Student: I have hydrofluoric acid with an unknown trace of dissolved iron, and you want me to add more iron to it. How can that tell me what was there before?

Lecturer: You add a known number of iron atoms with a different isotopic make-up. How far they shift an isotope ratio depends on how much iron they meet. Call ⁵⁷Fe isotope a and ⁵⁶Fe isotope b. The weighed portion of acid is the sample x, and the added iron, enriched in ⁵⁷Fe, is the spike s. The symbols are:

Nₓ, Nₛ = numbers of iron atoms in sample and spike, all isotopes together
Aₓ, Aₛ = fractions of those atoms that are isotope a
Bₓ, Bₛ = fractions of those atoms that are isotope b

Nₛ and the four fractions are known. Nₓ is wanted.

Student: Suppose the iron also contains ⁵⁴Fe and ⁵⁸Fe. You measure two isotopes, so don't you miss the others?

Lecturer: No. Aₓ is a fraction of all the iron atoms, so the sample holds NₓAₓ atoms of a, whatever else is present. The sum Aₓ + Bₓ may be less than 1, and Nₓ still counts every isotope.

Student: Then state what you assume, so that I know where to attack.

Lecturer: Five premises.

P1. All iron in the mixture comes from the sample portion or the spike.
P2. No isotope turns into another, so the atoms of each isotope add.
P3. The mixture is equilibrated: every part of it, and every chemical form of iron in it, holds sample iron and spike iron in the proportion Nₓ : Nₛ.
P4. Any loss after equilibration removes the same fraction of a as of b.
P5. R is the ratio of atom numbers, a over b. Counts from other ions at the same masses have been subtracted, and the count ratio has been corrected for any difference in the instrument's response to a and b.

I also take Nₓ, Nₛ and Bₓ to be positive.

Student: Go on, then. One step at a time.

Lecturer: By P1 and P2, the atom numbers in the mixture are

n(a) = NₓAₓ + NₛAₛ
n(b) = NₓBₓ + NₛBₛ     (1)

Suppose first that nothing is lost. By P5 the measured ratio is

R = (NₓAₓ + NₛAₛ) / (NₓBₓ + NₛBₛ)     (2)

The denominator is positive because NₓBₓ is. Multiply by it:

R NₓBₓ + R NₛBₛ = NₓAₓ + NₛAₛ

Collect the terms with Nₓ on the left and those with Nₛ on the right:

Nₓ (R Bₓ − Aₓ) = Nₛ (Aₛ − R Bₛ)     (3)

If the bracket on the left is not zero, division gives the isotope dilution equation:

Nₓ = Nₛ (Aₛ − R Bₛ) / (R Bₓ − Aₓ)     (4)

Student: "If the bracket is not zero." That is the sort of phrase I came to complain about. When is it zero?

Lecturer: Put (2) into each bracket. In the first, the terms NₓAₓBₓ cancel. In the second, the terms NₛAₛBₛ cancel. What remains is

R Bₓ − Aₓ = Nₛ D / n(b)
Aₛ − R Bₛ = Nₓ D / n(b)
with D = AₛBₓ − AₓBₛ     (5)

Since Nₛ and n(b) are positive, the first bracket vanishes exactly when D = 0, which means that a and b stand in the same proportion in spike and sample. Both brackets are then zero, (4) reads 0/0, and R carries no information about Nₓ.

Student: So a spike with the sample's own isotope ratio is useless. And if D is positive?

Lecturer: That is the case of a spike enriched in a relative to b. Both brackets in (5) are then positive, so (4) gives a positive Nₓ. The first bracket also says R > Aₓ/Bₓ, and for Bₛ > 0 the second says R < Aₛ/Bₛ. A reading outside this interval contradicts the premises.

Student: Now my main objection. I evaporate the acid, take up the residue, and leave some iron on the vessel wall. I don't know how much. Surely that spoils Nₓ?

Lecturer: Let an unknown fraction f of the iron survive, with 0 < f ≤ 1. By P3, whatever is lost takes sample iron and spike iron in the same proportion. By P4, it takes a and b in the same proportion. So each of the four terms in (2) is multiplied by the same f:

R = (f NₓAₓ + f NₛAₛ) / (f NₓBₓ + f NₛBₛ)

The factor f cancels, and (2) returns unchanged. Equation (4) therefore gives the original Nₓ, with Nₛ still the number of spike atoms added at the start. Passing a fraction f of the mixture into the spectrometer is the same operation, so that fraction need not be known either.

Student: And if the loss prefers one isotope?

Lecturer: Then P4 fails. With surviving fractions f(a) and f(b), the ratio becomes R f(a)/f(b), and the factor stays unless you correct for it.

Student: What if the iron is lost before it has mixed with the spike? Say some of it sits in particles that never dissolve.

Lecturer: Then the two sources have different surviving fractions, fₓ for sample iron and fₛ for spike iron. Let neither loss select isotopes. The mixture now contains fₓNₓ and fₛNₛ atoms, so (2) holds with those numbers in place of Nₓ and Nₛ. Its solution is

fₓNₓ = fₛNₛ (Aₛ − R Bₛ) / (R Bₓ − Aₓ)

If you insert the full Nₛ in (4), you obtain

Nₓ(apparent) = (fₓ/fₛ) Nₓ     (6)

For the undissolved particles fₓ < 1 and fₛ = 1, so the result is too low. Loss after equilibration cancels; loss before it cancels if fₓ = fₛ.

Student: Fine. Show me numbers, and tell me which ones you made up.

Lecturer: Take a model acid sample of 10 g. The abundances are assumed:

Sample: Aₓ = 0.021, Bₓ = 0.917
Spike: Aₛ = 0.95, Bₛ = 0.03

The exercise gives Nₛ = 3 × 10¹² added spike atoms and a corrected reading R = 0.300. First check the interval: Aₓ/Bₓ = 0.0229 and Aₛ/Bₛ = 31.7, so R lies inside. The brackets are

Aₛ − R Bₛ = 0.9410
R Bₓ − Aₓ = 0.2541

Their quotient is Nₓ/Nₛ = 3.703, and therefore

Nₓ = 1.11 × 10¹³ iron atoms.

Student: Let me test that by counting forwards. The sample brings 2.33 × 10¹¹ atoms of ⁵⁷Fe and the spike 2.85 × 10¹². For ⁵⁶Fe the numbers are 1.02 × 10¹³ and 9.00 × 10¹⁰. Adding each pair and dividing gives 0.300, which is the reading. But the sample's ⁵⁷Fe and the spike's ⁵⁶Fe are the smaller number in each pair. Why not drop them?

Lecturer: Without them, (2) becomes R = NₛAₛ/(NₓBₓ), which gives Nₓ = NₛAₛ/(R Bₓ) = 1.04 × 10¹³. That is 6.8 % below the result of (4), so here the shortcut costs you that much.

The plot below shows Nₓ/Nₛ against R from (4) and from the shortcut, with the four abundances held at their assumed values. The two curves cross at R = 0.85: below that ratio the shortcut gives too little sample iron, above it too much. They separate widely towards either end of the allowed interval, where (4) bends away from the shortcut's straight line.

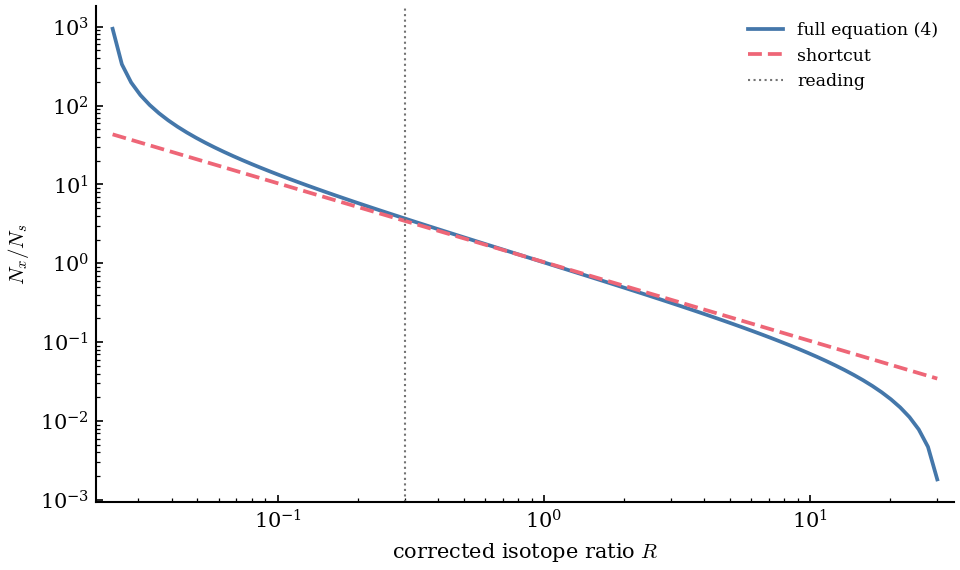

Student: And my dirty vessel wall?

Lecturer: Let 40 % of the equilibrated iron reach the spectrometer. It receives 1.23 × 10¹² atoms of ⁵⁷Fe and 4.11 × 10¹² atoms of ⁵⁶Fe. Their ratio is again 0.300, so Nₓ is the same.

Student: My report needs a mass fraction, not a number of atoms.

Lecturer: Take 55.85 amu as the mean mass of an iron atom in the sample. The iron then weighs 1.03 × 10⁻⁹ g. Divided by the 10 g of acid, this is a mass fraction of 1.03 × 10⁻¹⁰ for the model sample.